Dear colleague,

Within the model set out below, two term intervals of the nitrogen atom and its ion fix the exchange splitting of the $2s$ level and the size of the $2p$ orbital, but they leave two candidates for the size of the $2s$ orbital. A third reading decides between them. I shall carry out this inversion and show you how the error of each reading reaches the result.

Suppose that you report
\begin{equation}\label{data}
\begin{aligned}
A&=E({}^3S)-E({}^5S)=(16.93\pm 0.05)\ \mathrm{eV},\\
B&=E({}^2D)-E({}^4S)=(3.27\pm 0.02)\ \mathrm{eV},\\
M&=\Big\langle\sum_i r_i^2\Big\rangle=(2.9\pm 0.1)\ \mbox{\AA}^2 .
\end{aligned}
\end{equation}
Here $A$ separates the two terms of N$^+$ $2s\,2p^3$ that are reached by removing a $2s$ electron from the ${}^4S$ term of the atom, $B$ is an interval within the configuration $2s^22p^3$ of the atom, and $M$ is summed over the five valence electrons in ${}^4S$. The errors are independent standard deviations. These values are made for the exercise and are not measurements on nitrogen, so everything inferred from them belongs to the model.

\paragraph{The energy in total and spin densities.}
I use atomic units, with energies in $E_h$ and lengths in $a_0$, a spin-free Hamiltonian and a real orthonormal basis $\chi_\mu$. In an unrestricted Hartree--Fock (UHF) determinant each electron has spin $\alpha$ or $\beta$, and the density matrices $P^\alpha$ and $P^\beta$ are the projectors on the two sets of occupied spatial orbitals, which I take to be real. With
\begin{equation}
(\mu\nu|\lambda\tau)=\iint\frac{\chi_\mu(\mathbf r)\chi_\nu(\mathbf r)\,\chi_\lambda(\mathbf r')\chi_\tau(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' ,
\end{equation}
the Coulomb and exchange matrices of a real symmetric matrix $X$ are
\begin{equation}
J[X]_{\mu\nu}=\sum_{\lambda\tau}(\mu\nu|\lambda\tau)X_{\lambda\tau},\qquad
K[X]_{\mu\nu}=\sum_{\lambda\tau}(\mu\lambda|\tau\nu)X_{\lambda\tau}.
\end{equation}
Define the total density $P=P^\alpha+P^\beta$ and the spin density $Q=P^\alpha-P^\beta$. For a one-electron operator $h$, the Slater--Condon rules give the electronic energy
\begin{equation}\label{espin}
E=\mathrm{Tr}\,Ph+\tfrac12\mathrm{Tr}\,PJ[P]-\tfrac12\mathrm{Tr}\,P^\alpha K[P^\alpha]-\tfrac12\mathrm{Tr}\,P^\beta K[P^\beta].
\end{equation}
Insert $P^{\alpha,\beta}=\frac12(P\pm Q)$. Since $K$ is linear, the terms that mix $P$ with $Q$ appear with opposite signs for the two spins and cancel, leaving
\begin{equation}\label{epq}
E=\mathrm{Tr}\,Ph+\tfrac12\mathrm{Tr}\,PJ[P]-\tfrac14\mathrm{Tr}\,PK[P]-\tfrac14\mathrm{Tr}\,QK[Q].
\end{equation}
The Fock matrices are defined by $\delta E=\sum_\sigma\mathrm{Tr}\,F^\sigma\delta P^\sigma$. Because $\mathrm{Tr}\,XK[Y]=\mathrm{Tr}\,YK[X]$, and likewise for $J$, varying \eqref{espin} gives
\begin{equation}\label{fock}
F^\sigma=h+J[P]-K[P^\sigma],\qquad F^\alpha-F^\beta=-K[Q].
\end{equation}
In terms of the kernel $Q(\mathbf r,\mathbf r')=\sum_{\mu\nu}Q_{\mu\nu}\chi_\mu(\mathbf r)\chi_\nu(\mathbf r')$, the last trace in \eqref{epq} is
\begin{equation}\label{pos}
\mathrm{Tr}\,QK[Q]=\iint\frac{Q(\mathbf r,\mathbf r')^2}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'\ \ge\ 0 .
\end{equation}
At fixed $P$, a spin density therefore lowers the expression \eqref{epq}. It cannot be chosen freely, however, because $P^\alpha$ and $P^\beta$ are projectors, which requires
\begin{equation}\label{idem}
P^2+Q^2=2P,\qquad PQ+QP=2Q .
\end{equation}
A closed shell has $P^2=2P$ and hence $Q=0$, so it cannot polarise without a change of $P$. The consequence of \eqref{epq} that I shall use is that, of two determinants with the same $P$, the one with the larger $\mathrm{Tr}\,QK[Q]$ lies lower, by a quarter of the difference of the two traces.

\paragraph{The model and your two intervals.}
I assume five valence electrons, with the nucleus and the $1s$ pair absorbed into a spherical $h$. They occupy one $2s$ orbital $s$ and three real $2p$ orbitals $x,y,z$ with a common radial function. The orbitals are assumed to be the same for both spins, for all terms, and for atom and ion. A term energy is the expectation value of the Hamiltonian within a single configuration, and the energy of the $2s$ level is defined as the diagonal element $\varepsilon^\sigma=\langle s|F^\sigma|s\rangle$ for the ${}^4S$ determinant with $M_S=\frac32$. That determinant has
\begin{equation}
Q=|x\rangle\langle x|+|y\rangle\langle y|+|z\rangle\langle z|,\qquad P=2|s\rangle\langle s|+Q .
\end{equation}
Writing $k_{ij}=(ij|ji)$ for an exchange integral, we obtain the exchange splitting from \eqref{fock}:
\begin{equation}\label{delta}
\Delta=\varepsilon^\beta-\varepsilon^\alpha=\langle s|K[Q]|s\rangle=3k_{sx}.
\end{equation}

To connect $\Delta$ with $A$, remove a $2s$ electron of spin $\sigma$. With frozen orbitals the energy changes by $-\varepsilon^\sigma$ (Koopmans' theorem). Removing the $\beta$ electron leaves four parallel spins, a pure ${}^5S$ state. Removing the $\alpha$ electron leaves a spin $\frac12$ with projection $-\frac12$ beside the $2p^3$ quartet with projection $\frac32$. The squared Clebsch--Gordan coefficients of this product are $\frac14$ for ${}^5S$ and $\frac34$ for ${}^3S$, and the Hamiltonian does not couple different total spins. Thus
\begin{equation}
E({}^4S)-\varepsilon^\beta=E({}^5S),\qquad
E({}^4S)-\varepsilon^\alpha=\tfrac14E({}^5S)+\tfrac34E({}^3S),
\end{equation}
and subtraction gives
\begin{equation}\label{A}
\Delta=\tfrac34A,\qquad A=4k_{sx}.
\end{equation}

For $B$, reverse the spin of the electron in $z$. This leaves $P$ unchanged and reverses the sign of $|z\rangle\langle z|$ in $Q$. For $Q=\sum_i q_i|i\rangle\langle i|$ we have $\mathrm{Tr}\,QK[Q]=\sum_{ij}q_iq_jk_{ij}$, in which the four terms $xz$, $zx$, $yz$, $zy$ change sign. The trace falls by $8k_{xy}$, and by \eqref{epq} the energy rises by $2k_{xy}$.

The new determinant couples the spin 1 of the pair $x,y$ to a reversed spin $\frac12$, so it is a quartet with weight $\frac13$ and a doublet with weight $\frac23$. The terms of $p^3$ are ${}^4S$, ${}^2D$ and ${}^2P$. The determinant is unchanged by a spatial rotation through $\pi$ about each of the three axes, which is true of no state with $L=1$, so its doublet part is ${}^2D$. Hence
\begin{equation}\label{B}
2k_{xy}=\tfrac23B,\qquad B=3k_{xy}.
\end{equation}

Two results follow before any radial function has been chosen. The $2s$ exchange splitting is $\Delta=(12.70\pm 0.04)$ eV, and reversing one $2p$ spin at fixed $P$ costs $(2.18\pm 0.01)$ eV. Their errors are $\frac34$ of the error of $A$ and $\frac23$ of the error of $B$, respectively.

\paragraph{The unknown parameters.}
I assume nodeless Slater functions
\begin{equation}
R(r;\zeta)=\left[\frac{(2\zeta)^5}{24}\right]^{1/2}r\,e^{-\zeta r},
\end{equation}
with unknown exponents $\zeta_s$ for $2s$ and $\zeta_p$ for $2p$. If the product $Y_iY_j$ of two normalised real angular functions is a pure harmonic of rank $\ell$, the multipole expansion of $1/|\mathbf r-\mathbf r'|$ reduces $k_{ij}$ to one radial integral times the factor $\frac{4\pi}{2\ell+1}\int(Y_iY_j)^2d\Omega$. This factor is $\frac13$ for the pair $sx$, with $\ell=1$, and $\frac{3}{25}$ for the pair $xy$, with $\ell=2$.

Let $w(r;\zeta)=r^2R(r;\zeta)^2$, and let $r_<$ and $r_>$ be the smaller and the larger of $r$ and $r'$. Putting $r_<=ur_>$ and integrating over $r_>$ gives
\begin{equation}
I_\ell(\zeta)=\iint w(r;\zeta)\,w(r';\zeta)\,\frac{r_<^\ell}{r_>^{\ell+1}}\,dr\,dr'
=280\,\zeta\int_0^1\frac{u^{4+\ell}}{(1+u)^9}\,du ,
\end{equation}
so that
\begin{equation}
I_0=\frac{93}{256}\zeta,\qquad I_1=\frac{185}{768}\zeta,\qquad I_2=\frac{45}{256}\zeta .
\end{equation}
We have at once $k_{xy}=\frac{3}{25}I_2(\zeta_p)$. For $k_{sx}$, introduce $\bar\zeta=\frac12(\zeta_s+\zeta_p)$. The product $r^2R(r;\zeta_s)R(r;\zeta_p)$ equals $(\zeta_s\zeta_p/\bar\zeta^2)^{5/2}w(r;\bar\zeta)$, so $k_{sx}=\frac13(\zeta_s\zeta_p/\bar\zeta^2)^5I_1(\bar\zeta)$. With $t=\zeta_s/\zeta_p$, equations \eqref{A} and \eqref{B} become
\begin{equation}\label{forward}
A=\frac{185}{576}\,\zeta_p\,g(t),\qquad B=\frac{81}{1280}\,\zeta_p,\qquad g(t)=\frac{2^9t^5}{(1+t)^9}.
\end{equation}
Each orbital has $\langle r^2\rangle=15/(2\zeta^2)$, so the model's value of the third reading is
\begin{equation}\label{moment}
M_{\mathrm{mod}}=\mathrm{Tr}\,Pr^2=M_s+M_p,\qquad M_s=\frac{15}{\zeta_s^2},\qquad M_p=\frac{45}{2\zeta_p^2}.
\end{equation}

\paragraph{The inversion.}
The interval $B$ gives $\zeta_p=1.899$. The ratio of the intervals is independent of $\zeta_p$ and gives an equation for $t$:
\begin{equation}\label{ratio}
g(t)=\frac{729}{3700}\,\frac AB=1.0201.
\end{equation}
The number of its solutions follows from the logarithmic slope
\begin{equation}\label{kappa}
\kappa=\frac{d\ln g}{d\ln t}=\frac{5-4t}{1+t}.
\end{equation}
The function $g$ rises from zero to its maximum $g_*=1.0572$ at $t=\frac54$ and then falls back towards zero. The model therefore requires $A/B\le 5.366$, and a ratio above this bound could be fitted by no pair of exponents. Your ratio, 5.177, lies below it, so \eqref{ratio} has two roots, $t_-=1.045$ and $t_+=1.497$. Both reproduce $A$ and $B$, and no gain in the precision of these two readings can tell them apart.

The plot below shows the model's $A/B$ and $M_{\mathrm{mod}}$ against $t$, each divided by your reading, with $\zeta_p$ held at 1.899. The curve for $A/B$ passes through 1 at both roots, on either side of its maximum at $t=\frac54$. The moment falls steadily with $t$ and so separates them: it lies within one standard deviation of your reading at $t_-$ and far below it at $t_+$.

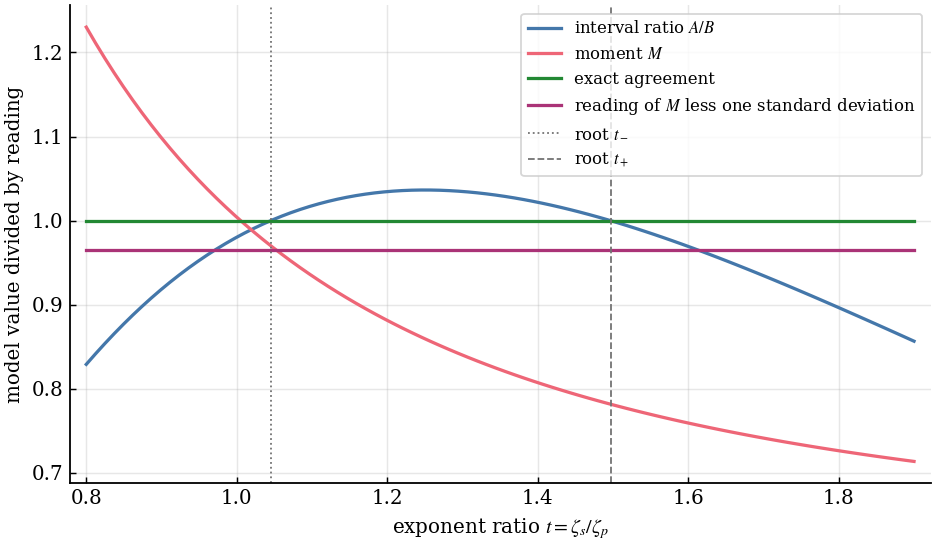

\paragraph{How the errors carry through.}
Let $a=\delta\ln A$ and $b=\delta\ln B$ be the errors of the logarithms. To first order their standard deviations are the relative errors $\sigma_a=0.30\,\%$ and $\sigma_b=0.61\,\%$. Equation \eqref{forward} gives $\delta\ln\zeta_p=b$, and \eqref{ratio} gives $\kappa\,\delta\ln t=a-b$ to first order. Since $\zeta_s=t\zeta_p$,
\begin{equation}\label{lin}
\delta\ln\zeta_s=\frac a\kappa+\Big(1-\frac1\kappa\Big)b .
\end{equation}
As $a$ and $b$ are independent, the relative standard deviation $\sigma_s$ of $\zeta_s$ and the correlation coefficient $C$ of the two exponents are
\begin{equation}\label{var}
\sigma_s^2=\frac{\sigma_a^2}{\kappa^2}+\Big(1-\frac1\kappa\Big)^2\sigma_b^2,\qquad
C=\Big(1-\frac1\kappa\Big)\frac{\sigma_b}{\sigma_s}.
\end{equation}
At $t_-$ the slope lies between 0 and 1, so a reading of $B$ that is too high raises $\zeta_p$ and lowers $\zeta_s$. At $t_+$ the slope is negative, and the same error raises both.

The next order follows from differentiating \eqref{kappa}. With $\eta=\delta\ln t$,
\begin{equation}\label{second}
a-b=\kappa\eta-\frac{9t}{2(1+t)^2}\,\eta^2+O(\eta^3).
\end{equation}
The standard deviation of $a-b$ is $\sigma_g=(\sigma_a^2+\sigma_b^2)^{1/2}=0.68\,\%$. At $|\eta|=\sigma_g/|\kappa|$ the quadratic term is 4.8\,\% of the linear one for $t_-$ and 4.7\,\% for $t_+$. At the maximum of $g$ the linear term vanishes, and to leading order the two roots lie at $\ln(4t/5)=\pm[\frac{9}{10}\ln(g_*/g)]^{1/2}$, so an error there enters through its square root. Your data lie at $\ln(g_*/g)=5.3\,\sigma_g$ from that point.

The prediction for $M$ inherits the errors of both exponents. From \eqref{moment} and \eqref{lin},
\begin{equation}\label{dM}
\delta M_{\mathrm{mod}}=-\frac{2M_s}{\kappa}\,a-2\Big[M_p+\Big(1-\frac1\kappa\Big)M_s\Big]b .
\end{equation}
Its standard deviation $\sigma_{\mathrm{mod}}$ is the quadrature sum of these two terms, taken at $a=\sigma_a$ and $b=\sigma_b$. With $\sigma_M$ the error of your reading, the normalised residual is $Z=(M-M_{\mathrm{mod}})/(\sigma_M^2+\sigma_{\mathrm{mod}}^2)^{1/2}$. The two roots give the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
 & root $t_-$ & root $t_+$\\
\hline
$\kappa$ & $0.401$ & $-0.395$\\
$\zeta_s$ in $a_0^{-1}$ & $1.985\pm 0.023$ & $2.842\pm 0.065$\\
$C$ & $-0.78$ & $0.95$\\
$M_{\mathrm{mod}}$ in \AA$^2$ & $2.814\pm 0.016$ & $2.267\pm 0.044$\\
$Z$ & $0.9$ & $5.8$\\
\hline
\end{tabular}
\end{center}

\paragraph{What your readings determine.}
The root $t_-$ agrees with $M$ within one standard deviation, while $t_+$ misses it by more than five. I use $M$ to make this choice and keep the values obtained from $A$ and $B$:
\begin{equation}
\zeta_s=(1.985\pm 0.023)\,a_0^{-1},\qquad
\zeta_p=(1.899\pm 0.012)\,a_0^{-1},\qquad C=-0.78.
\end{equation}

The spin term of \eqref{epq} is now determined as well. If $\gamma$ is the angle between $\mathbf r$ and $\mathbf r'$, the kernel of the quartet is $Q(\mathbf r,\mathbf r')=\frac{3}{4\pi}R(r;\zeta_p)R(r';\zeta_p)\cos\gamma$. In \eqref{pos}, $\cos^2\gamma$ selects the multipoles $\ell=0$ and $\ell=2$, with angular factors $3$ and $\frac65$, so
\begin{equation}
-\tfrac14\mathrm{Tr}\,QK[Q]=-\tfrac14\Big(3I_0+\tfrac65I_2\Big)=-\frac{333}{1024}\,\zeta_p ,
\end{equation}
which is $(-16.8\pm 0.1)$ eV for either root. This contribution is not an excitation energy to an unpolarised determinant: our $P$ has three eigenvalues equal to 1, so by \eqref{idem} no determinant with this $P$ has $Q=0$.

Finally, \eqref{var} tells you which reading to improve. The error of $B$ supplies 61\,\% of the variance of $\zeta_s$. Halving it would reduce $\sigma_s$ from 1.17\,\% to 0.87\,\%, whereas halving the error of $A$ would reduce it to 0.99\,\%. For the two exponents you therefore gain more by halving the error of $B$; for the $2s$ exchange splitting $\Delta=\frac34A$, the whole error comes from $A$.